Dear colleague,

The Rollett factor K compares, at one frequency, the conductances of a linear two-port with the product of its transfer admittances. The problems below establish what K > 1 decides at that frequency, then which further premises turn it into a statement about stability, and finally what follows for a model of your SiGe HBT with emitter degeneration at 30 GHz.

Conventions. Voltages and currents vary as exp(st), with s = jω for a steady sinusoid. Both port currents flow into the two-port:

i₁ = y₁₁v₁ + y₁₂v₂,
i₂ = y₂₁v₁ + y₂₂v₂.

I write y₁₁ = g₁₁ + jb₁₁, y₂₂ = g₂₂ + jb₂₂ and P = y₁₂y₂₁. An asterisk marks the complex conjugate. A termination is passive at jω if its admittance has a real part ≥ 0, or if it is a short circuit. For P ≠ 0,

K = (2g₁₁g₂₂ − Re P)/|P|.

Problems 1 to 3 concern one frequency and assume g₁₁ > 0 and g₂₂ > 0 there.

PROBLEM 1. When can a sinusoid sustain itself?

Connect admittances Y₁ and Y₂ to ports 1 and 2, without any source. Under what condition can nonzero port voltages persist at the frequency ω?

Solution. The terminations impose i₁ = −Y₁v₁ and i₂ = −Y₂v₂, so

(y₁₁ + Y₁)v₁ + y₁₂v₂ = 0,
y₂₁v₁ + (y₂₂ + Y₂)v₂ = 0.

Nonzero voltages require the determinant to vanish:

D = (y₁₁ + Y₁)(y₂₂ + Y₂) − P = 0.

For passive Y₂ the real part of y₂₂ + Y₂ is at least g₂₂ > 0, and you may divide by this sum. The second equation then gives v₂ in terms of v₁, and the admittance seen at port 1 is

Yᵢₙ = y₁₁ − P/(y₂₂ + Y₂).

Hence D = (y₂₂ + Y₂)(Yᵢₙ + Y₁), and the condition becomes Y₁ = −Yᵢₙ. If Re Yᵢₙ > 0, no passive Y₁ meets it. If Re Yᵢₙ ≤ 0, the choice Y₁ = −Yᵢₙ is passive and meets it.

A short circuit at one port sets that voltage to zero. The remaining equation then sets the other voltage to zero as well, because its coefficient has a positive real part. The question is therefore whether Re Yᵢₙ > 0 for every passive Y₂.

PROBLEM 2. Where does the load take the input admittance?

Let Y₂ run through all passive values. Which region does Yᵢₙ fill?

Solution. Put w = y₂₂ + Y₂ and u = 1/w. With Re Y₂ = G ≥ 0 we have Re w = g₂₂ + G. Expanding the square gives

|u − 1/(2g₂₂)|² = 1/|w|² − Re w/(g₂₂|w|²) + 1/(4g₂₂²)
= 1/(4g₂₂²) − G/(g₂₂|w|²).

So u lies in the disc with centre 1/(2g₂₂) and radius 1/(2g₂₂). Its rim belongs to G = 0, that is, to lossless loads. Conversely, the same equation shows that every point u ≠ 0 of the disc comes from some G ≥ 0. The point u = 0 is the short circuit. The closed disc is thus filled completely.

Since Yᵢₙ = y₁₁ − Pu, the input admittance fills a closed disc with

centre y₁₁ − P/(2g₂₂), radius |P|/(2g₂₂).

PROBLEM 3. The criterion at one frequency

Find the smallest Re Yᵢₙ, the load that produces it, and the condition for it to be positive.

Solution. The leftmost point of the disc lies one radius to the left of its centre:

min Re Yᵢₙ = g₁₁ − (Re P + |P|)/(2g₂₂).

Because g₂₂ > 0, this is positive exactly when

2g₁₁g₂₂ > Re P + |P|.   (A)

For P ≠ 0, subtract Re P and divide by |P|: condition (A) is K > 1. For P = 0 it reads 2g₁₁g₂₂ > 0 and is satisfied.

To find the worst load, note that the leftmost point has

Pu = (P + |P|)/(2g₂₂).

If |P| + Re P > 0, solving for w = 1/u gives

w = g₂₂(|P| + P)/(|P| + Re P).

The real part of w is g₂₂, so the load is a pure susceptance:

Y₂ = j[g₂₂ Im P/(|P| + Re P) − b₂₂].   (B)

At this load Yᵢₙ = y₁₁ − (P + |P|)/(2g₂₂). If instead |P| + Re P = 0, the minimum is g₁₁, reached with a short circuit.

Together with Problem 1 this gives the result at one frequency: given g₁₁ > 0, g₂₂ > 0 and P ≠ 0, no pair of passive terminations sustains a sinusoid at ω if and only if K > 1. Exchanging the port numbers leaves K unchanged, so the output admittance obeys the same criterion.

PROBLEM 4. From one frequency to stability

A growing oscillation has Re s > 0 and does not lie on the jω axis. Which premises exclude it?

Solution. Take these premises:

(i) With both ports shorted, every natural mode of the two-port decays, including modes that the ports do not reveal. The y parameters are rational in s and finite throughout Re s ≥ 0, including s = ∞.
(ii) At every real ω, including the limit ω → ∞, g₁₁ > 0, g₂₂ > 0 and (A) holds.
(iii) The terminations are rational positive-real admittances: analytic with real part ≥ 0 for Re s > 0. They have no modes hidden from their ports.

First consider y₁₁(s). Its real part is harmonic in the right half-plane and takes its minimum on the boundary, where it is positive. So Re(y₁₁ + Y₁) has a positive lower bound throughout the half-plane. The same holds for y₂₂ + Y₂. Therefore

F(s) = P/[(y₁₁ + Y₁)(y₂₂ + Y₂)]

is analytic and bounded for Re s > 0. Being rational, it is also continuous up to the boundary, including infinity. Where a termination has a pole on the boundary, F = 0.

A mode with nonzero port voltages needs F(s) = 1. A mode with zero port voltages would be a short-circuit mode of the two-port or a hidden mode of a termination, and (i) and (iii) exclude both for Re s ≥ 0.

Now suppose F = λ with λ ≥ 1 at some boundary point. Then

(y₁₁ + Y₁)(y₂₂ + Y₂) = P/λ.

This is the condition of Problem 1 for a two-port with P/λ in place of P. But

2g₁₁g₂₂ > Re P + |P| ≥ (Re P + |P|)/λ,

so Problem 3 forbids it. Along the whole boundary, 1 − F therefore avoids zero and the negative real axis. Its phase stays between −π and π and returns to its starting value, so the curve does not wind around zero. Since 1 − F has no poles in the right half-plane, the argument principle says that it has no zeros there either. The boundary itself has no point with F = 1. All modes of the terminated network decay.

This is the Rollett criterion in full: with (i) and positive g₁₁ and g₂₂, K > 1 at every frequency where P ≠ 0 secures stability for all terminations in (iii). A value of K at one frequency decides about sinusoids at that frequency.

PROBLEM 5. Why the short-circuit modes must be checked

Let g₁, g₂, a, p and τ be positive constants and take

y₁₁ = g₁ + a/(1 − sτ), y₂₂ = g₂, y₁₂ = −p, y₂₁ = p.

Show that K > 1 at every finite frequency, and yet that conductances G₁ ≥ 0 and G₂ ≥ 0 at the ports leave a growing mode.

Solution. On the axis, g₁₁ = g₁ + a/(1 + ω²τ²) > 0. With P = −p²,

K = 1 + 2g₁₁g₂/p² > 1.

The condition D = 0 reads

[g₁ + G₁ + a/(1 − sτ)](g₂ + G₂) + p² = 0.

Solve for s:

sτ = 1 + a/[g₁ + G₁ + p²/(g₂ + G₂)].

The right side is positive, so the mode grows. The pole of y₁₁ at s = 1/τ violates premise (i), and the values of K on the jω axis do not disclose it.

PROBLEM 6. The same K from impedances

An impedance in the emitter is easiest to add in the z parameters. Show that K keeps its form when z replaces y.

Solution. Let Δ = y₁₁y₂₂ − P ≠ 0. Inverting the matrix gives

z₁₁ = y₂₂/Δ, z₂₂ = y₁₁/Δ, z₁₂z₂₁ = P/Δ².

For complex numbers, 2 Re α Re β = Re(αβ) + Re(αβ*). Therefore

2 Re z₁₁ Re z₂₂ − Re(z₁₂z₂₁)
= Re(z₁₁z₂₂ − z₁₂z₂₁) + Re(z₁₁z₂₂*)
= Re(1/Δ) + Re(y₂₂y₁₁*)/|Δ|²
= [Re Δ + Re(y₁₁y₂₂*)]/|Δ|²
= (2g₁₁g₂₂ − Re P)/|Δ|².

Also |z₁₂z₂₁| = |P|/|Δ|². The factor |Δ|² cancels in the quotient:

K = [2r₁₁r₂₂ − Re(z₁₂z₂₁)]/|z₁₂z₂₁|,

where r₁₁ and r₂₂ are the real parts of z₁₁ and z₂₂.

The argument of Problems 1 to 3 can be repeated with currents and voltages exchanged. So r₁₁ > 0, r₂₂ > 0 and K > 1 give an input impedance with positive real part for every passive load.

PROBLEM 7. How much emitter inductance is needed?

A lossless inductor L joins the emitter to the common terminal. Its reactance is X = ωL. Let the two-port without it have r₁₁ > 0 and r₂₂ > 0. For which X > 0 is K > 1?

Solution. The current i₁ + i₂ flows through the inductor, so jX is added to all four z parameters. The resistances r₁₁ and r₂₂ do not change. Define, from the z parameters without the inductor,

N = 2r₁₁r₂₂, z₁₂z₂₁ = α + jβ, z₁₂ + z₂₁ = σ + jξ.

With the inductor the product becomes

Q = (z₁₂ + jX)(z₂₁ + jX),
Re Q = α − ξX − X², Im Q = β + σX.

For Q ≠ 0, K > 1 means |Q| < N − Re Q. Squaring gives

(Im Q)² < N(N − 2 Re Q).

The step can be reversed. The last inequality and N > 0 give N > 2 Re Q, hence N − Re Q > N/2 > 0, and the root may be taken. Insert Q:

c₀ + c₁X + c₂X² > 0,
c₀ = N² − 2Nα − β²,
c₁ = 2(Nξ − βσ),
c₂ = 2N − σ².

If c₀ < 0 < c₂, the product of the two roots is negative. There is then one positive root,

X₀ = [−c₁ + √(c₁² − 4c₀c₂)]/(2c₂),

and K > 1 holds for every X > X₀.

PROBLEM 8. The short-circuit modes of the transistor model

The model has a base resistance R between the base terminal and an inner base node. From the inner base to the emitter run a conductance Gₑ and a capacitance Cₑ in parallel. A capacitance Cₓ joins the inner base to the collector. A conductance gₒ and a current source gₘv join collector and emitter; v is the voltage from inner base to emitter, and the source current flows from collector to emitter. The inductor L leads from the emitter to the common terminal. All elements are positive. Do all modes decay when both ports are shorted?

Solution. Two node voltages remain, at the inner base and at the emitter. Write A = 1/R + sCₓ and B = Gₑ + sCₑ. The determinant of the two node equations, multiplied by sL, is

(A + B)(1 + sLgₒ) + sLA(B + gₘ) = a₀ + a₁s + a₂s² + a₃s³,

with

a₀ = 1/R + Gₑ,
a₁ = Cₑ + Cₓ + Lgₒ(1/R + Gₑ) + L(Gₑ + gₘ)/R,
a₂ = Lgₒ(Cₑ + Cₓ) + L[Cₑ/R + Cₓ(Gₑ + gₘ)],
a₃ = LCₑCₓ.

All coefficients are positive. By the Routh–Hurwitz theorem the three roots lie in Re s < 0 if also a₁a₂ > a₀a₃. The product a₁a₂ contains the terms

Cₓ·LCₑ/R + Cₑ·LCₓGₑ = a₀a₃,

and its other terms are positive. The inequality holds, and all short-circuit modes decay.

PROBLEM 9. Your SiGe HBT at 30 GHz

Take the model of Problem 8 with these assumed parameters: gₘ = 200 mS, Gₑ = 1 mS, gₒ = 1 mS, Cₑ = 100 fF, Cₓ = 12 fF, R = 20 Ω and L = 20 pH. The common terminal is ground, port 1 is the base and port 2 the collector. Find K at 30 GHz with and without the inductor, the smallest input conductance, and the verdict at 3 GHz.

Solution. With the emitter as reference, the part of the transistor inside R has

y₁₁ = Gₑ + jω(Cₑ + Cₓ), y₁₂ = −jωCₓ,
y₂₁ = gₘ − jωCₓ, y₂₂ = gₒ + jωCₓ.

Invert this matrix and add R to z₁₁. At 30 GHz, without the inductor, the results in ohms are

z₁₁ = 24.5 + j(−2.50),
z₁₂ = 4.72 + j(−0.413),
z₂₁ = 41.2 + j(417),
z₂₂ = 43.9 + j(−5.94).

Both r₁₁ and r₂₂ are positive. Now add the emitter impedance to all four entries. The inductor has X = 3.77 Ω; for comparison I also take a resistor of the same magnitude:

no emitter impedance: K = 0.900
inductor, jX: K = 1.38
resistor, X: K = 0.601

The inductor lifts K above 1, while the resistor lowers it in this model. The coefficients of Problem 7 satisfy c₀ < 0 < c₂, and the threshold is X₀ = 0.463 Ω, or L = 2.46 pH. At 30 GHz every larger lossless inductance gives K > 1.

Converted back to admittances, the transistor with its inductor has g₁₁ = 10.8 mS and g₂₂ = 5.49 mS. Problem 3 then gives

min Re Yᵢₙ = 8.60 mS > 0.

No pair of passive terminations can sustain a sinusoid at 30 GHz.

Repeat the calculation at 3 GHz with the same inductor. Again g₁₁ and g₂₂ are positive, but K = 0.213. Since K < 1, Problem 3 supplies a counterexample. Equation (B) gives a negative susceptance, which is an inductor of 23.0 nH from collector to ground. The input conductance is then −15.5 mS. The matching source termination is

Y₁ = −Yᵢₙ = (P + |P|)/(2g₂₂) − y₁₁.

It consists of a resistor of 64.4 Ω in parallel with an inductor of 2.48 nH, from base to ground. With these two passive terminations D = 0 at 3 GHz, and the linear model sustains a sinusoid there.

The short-circuit modes pass the test of Problem 8, and K passes at 30 GHz. The failure at 3 GHz nevertheless means that this degenerated HBT model is not stable for all passive loads. To make it so, you must bring K above 1 at the lower frequency as well.

With the inductor, K rises through 1 between 3 and 30 GHz; without it, K reaches 1 only above 30 GHz. The curves show K against frequency for the transistor model with L = 20 pH and without the inductor, all other parameters being held at the values assumed above.

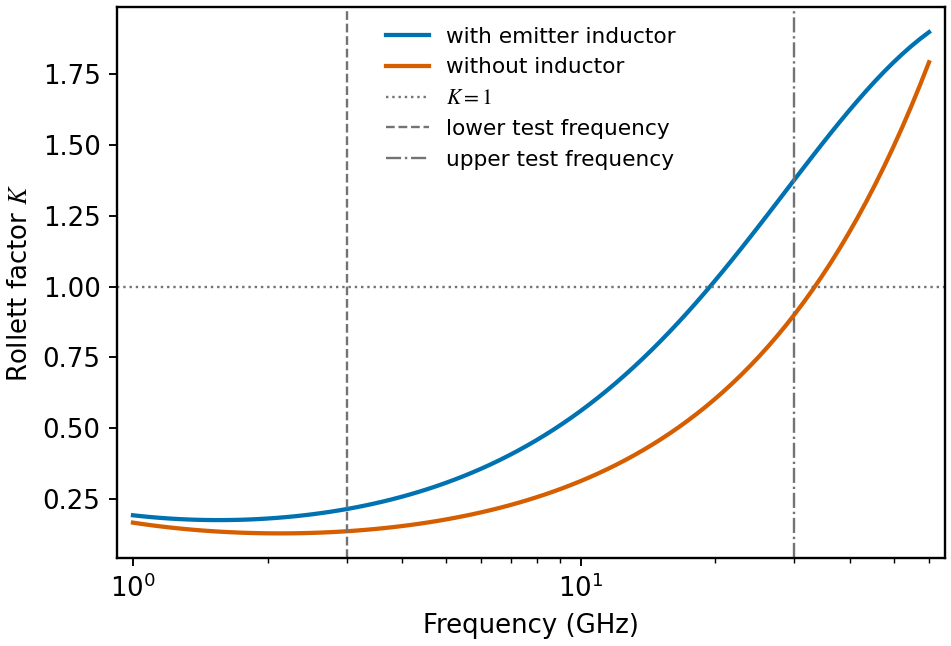

